# Growth rate of an accelerated liquid sheet

**Student:** A second pre-pulse pushes a flat tin sheet. Which ripples grow? And if there is vacuum all around, what is accelerating the sheet?

**Lecturer:** A pressure on one face. These are the premises:

- The liquid is inviscid and incompressible, with density $\rho$ and uniform surface tension $\sigma>0$.
- The unperturbed sheet is flat, laterally unbounded and of constant thickness $h$.
- A massless layer applies a constant, uniform pressure $P$ to the driven face. Behind the rear face is vacuum. No mass is lost.
- Ripples are small compared with both $h$ and their wavelength, so the equations are linearised in the ripple amplitude.

Take the frame moving with the unperturbed sheet. The driven face is $z=0$, the rear face is $z=h$, and the acceleration $g>0$ points along $+z$. In this frame a body force $-\rho g$ per volume acts along $z$. The unperturbed liquid is at rest, so

$$\frac{d\bar p}{dz}=-\rho g,\qquad \bar p(z)=P-\rho g z .$$

The rear face has $\bar p(h)=0$, which gives $P=\rho g h$. This is Newton's second law per unit area.

**Student:** Now ripple it. Can't I treat the driven face alone?

**Lecturer:** The liquid couples the two faces, so both need an amplitude. Let them sit at

$$z=\eta_0e^{st}\cos kx,\qquad z=h+\eta_1e^{st}\cos kx,\qquad k>0 .$$

Write the pressure perturbation as $p'(z)\,e^{st}\cos kx$ and the vertical velocity as $w(z)\,e^{st}\cos kx$. The linearised Euler equation is $\rho\,\partial_t\mathbf v=-\nabla(p'e^{st}\cos kx)$. Its divergence vanishes on the left by incompressibility, hence

$$\frac{d^2p'}{dz^2}=k^2p' .$$

**Student:** That has two free constants. What fixes them?

**Lecturer:** The faces move with the liquid. To first order, $w(0)=s\eta_0$ and $w(h)=s\eta_1$. The vertical Euler equation, $\rho s w=-dp'/dz$, turns these into

$$\frac{dp'}{dz}\Big|_{0}=-\rho s^2\eta_0,\qquad \frac{dp'}{dz}\Big|_{h}=-\rho s^2\eta_1 .$$

The solution with these two slopes is

$$p'(z)=\frac{\rho s^2}{k\sinh kh}\left[\eta_0\cosh k(h-z)-\eta_1\cosh kz\right].$$

Differentiate to check: at $z=0$ the second term has zero slope and the first gives $-\rho s^2\eta_0$. At $z=h$ the first term has zero slope and the second gives $-\rho s^2\eta_1$.

**Student:** Surface tension flattens ripples on both faces. Why not give it the same sign in both pressure conditions?

**Lecturer:** Because the outward normals are opposite. The Young–Laplace law says that the liquid pressure minus the outside pressure equals $\sigma\,\nabla\cdot\mathbf n$, with $\mathbf n$ pointing out of the liquid.

At the driven face $\mathbf n$ points towards $-z$. To first order $\nabla\cdot\mathbf n$ is $+\partial_x^2$ of the displacement, with amplitude $-k^2\eta_0$. At the rear face it is $-\partial_x^2$ of the displacement, with amplitude $+k^2\eta_1$.

The liquid pressure must be taken at the displaced face, where $\bar p$ has changed by $-\rho g$ times the displacement. Therefore

$$-\rho g\eta_0+p'(0)=-\sigma k^2\eta_0,\qquad -\rho g\eta_1+p'(h)=\sigma k^2\eta_1 .$$

With $T=\sigma k^2/\rho$, which has the dimension of an acceleration, these become

$$p'(0)=\rho(g-T)\eta_0,\qquad p'(h)=\rho(g+T)\eta_1 .$$

**Student:** So the body force and the tension oppose each other at the driven face and cooperate at the rear one.

**Lecturer:** Yes. Now insert the solution for $p'$. With $C=\cosh kh$ and $S=\sinh kh$,

$$\left[s^2C-(g-T)kS\right]\eta_0-s^2\eta_1=0,$$

$$-s^2\eta_0+\left[s^2C+(g+T)kS\right]\eta_1=0 .$$

A nonzero ripple requires a vanishing determinant:

$$\left[s^2C-(g-T)kS\right]\left[s^2C+(g+T)kS\right]-s^4=0 .$$

Expanding the product gives

$$s^4(C^2-1)+2kT\,CS\,s^2-k^2S^2(g^2-T^2)=0 .$$

Since $C^2-1=S^2>0$, divide by $S^2$:

$$\boxed{\,s^4+2kT\coth(kh)\,s^2-k^2(g^2-T^2)=0\,}$$

**Student:** A quartic has four roots. How do I know that one of them means growth?

**Lecturer:** It is a quadratic in $s^2$. Using $\coth^2kh-1=1/\sinh^2kh$, its roots are

$$s_\pm^2=k\left[-T\coth kh\pm\sqrt{g^2+\frac{T^2}{\sinh^2kh}}\right].$$

Both are real. Their sum is negative, and their product is $-k^2(g^2-T^2)$.

- For $T<g$ the product is negative, so $s_+^2>0$ and one mode grows exponentially.
- For $T>g$ the product is positive and the sum negative, so both values of $s^2$ are negative and the ripples oscillate.

The boundary $T=g$ is the cutoff:

$$k_c=\sqrt{\frac{\rho g}{\sigma}} .$$

Ripples with $0<k<k_c$ grow.

**Student:** I don't believe that. Thickness enters the dispersion relation through $\coth kh$. How can it vanish from the cutoff?

**Lecturer:** Set $s=0$ in the solution for $p'$: the pressure perturbation vanishes throughout the liquid. The face conditions reduce to

$$(g-T)\eta_0=0,\qquad (g+T)\eta_1=0 .$$

The second forces $\eta_1=0$. The first allows $\eta_0\neq0$ when $T=g$. The marginal ripple is a static deformation of the driven face, with the rear face flat. With $p'=0$, the liquid transmits no perturbation across the thickness.

**Student:** But if I thin the sheet and keep the same laser-driven pressure, the cutoff must move.

**Lecturer:** It does, because then $g$ changes. Insert $g=P/(\rho h)$:

$$k_c=\sqrt{\frac{P}{\sigma h}} .$$

The cutoff is independent of $h$ at fixed acceleration, not at fixed pressure.

**Student:** And below the cutoff, at fixed acceleration, does thickness matter?

**Lecturer:** Write the dispersion relation for the growing root as

$$s^4+2kT\coth(kh)\,s^2=k^2(g^2-T^2).$$

The left side increases with $s^2$ and with $\coth kh$. The right side does not contain $h$. Thinning the sheet raises $\coth kh$, so $s^2$ must fall: at fixed $k$ and $g$, the thinner sheet's ripple grows more slowly. For $kh\to\infty$ the root becomes $s_+^2=k(g-T)$, the result for a single driven face.

The plot below shows the growth rate $s$, in units of $\sqrt{gk_c}$, against $k/k_c$ for two thicknesses and for the single-face limit, with $g$, $\rho$ and $\sigma$ held fixed. Thinning the sheet lowers the curve between $k=0$ and the cutoff, yet all three curves fall to zero at the same point, $k=k_c$.

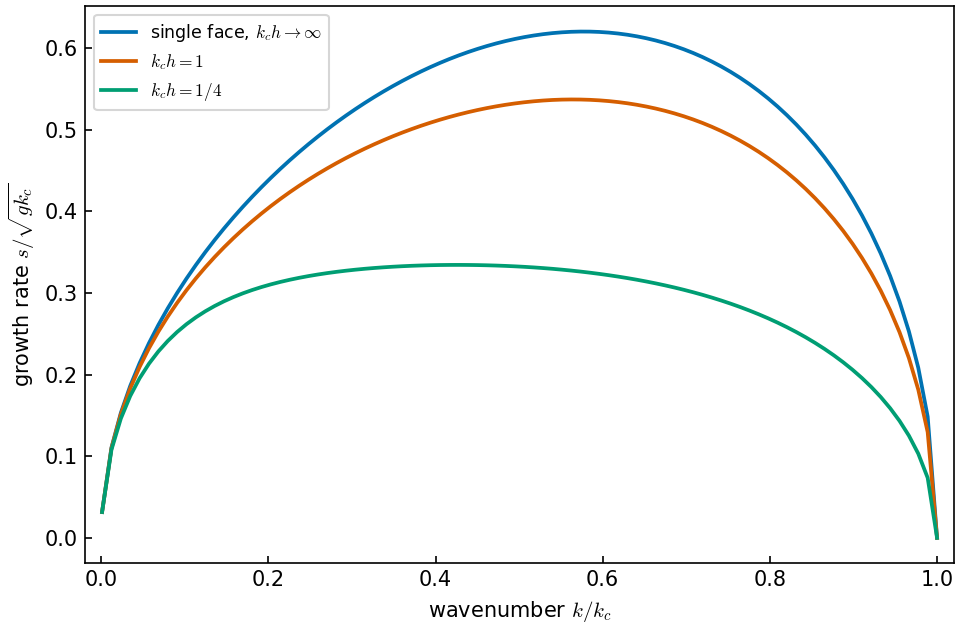

**Student:** Give me numbers for the pre-pulse.

**Lecturer:** Take a model of a liquid tin sheet with an assumed density of 7000 kg/m³ and an assumed surface tension of 0.5 N/m. The sheet is 1000 nm thick. The second pre-pulse raises its velocity by $\Delta u=$ 40 m/s at constant acceleration during $\tau=$ 100 ns. Then

$$g=\frac{\Delta u}{\tau},$$

which is 4.00 × 10⁸ m/s². The required pressure $\rho gh$ is 2.80 × 10⁶ Pa. The cutoff wavelength $2\pi/k_c$ is 2660 nm.

To find the fastest ripple, set $q=k/k_c$ and $H=k_ch$, here 2.37. Since $T=gq^2$,

$$s_+^2=gk_c\,F(q),\qquad F(q)=q\left[-q^2\coth(Hq)+\sqrt{1+\frac{q^4}{\sinh^2(Hq)}}\right].$$

Numerical maximisation between $q=0$ and $q=1$ gives $q=$ 0.586, with these results:

| Quantity at the fastest growth | Value |
|---|---|
| Wavelength | 4530 nm |
| Growth rate $s$ | 1.87 × 10⁷ s$^{-1}$ |
| Single-face rate $\sqrt{k(g-T)}$ at the same $k$ | 1.91 × 10⁷ s$^{-1}$ |
| Exponent $s\tau$ | 1.87 |
| Amplification $e^{s\tau}$ | 6.46 |

**Student:** Does the ripple stay small enough for a linear calculation?

**Lecturer:** Start the growing mode with an amplitude of 5 nm on the driven face. After the pulse the amplitude $\eta$ is 32.3 nm. That gives $k\eta=$ 0.0448 and $\eta/h=$ 0.0323, both below one tenth. The second equation for the amplitudes also fixes the rear face:

$$\frac{\eta_1}{\eta_0}=\frac{s^2}{s^2C+(g+T)kS},$$

which is 0.163 here. The two faces move in the same direction, but the driven face moves farther, so the ripple modulates the local thickness. In this model the pre-pulse amplifies that modulation by the factor 6.46.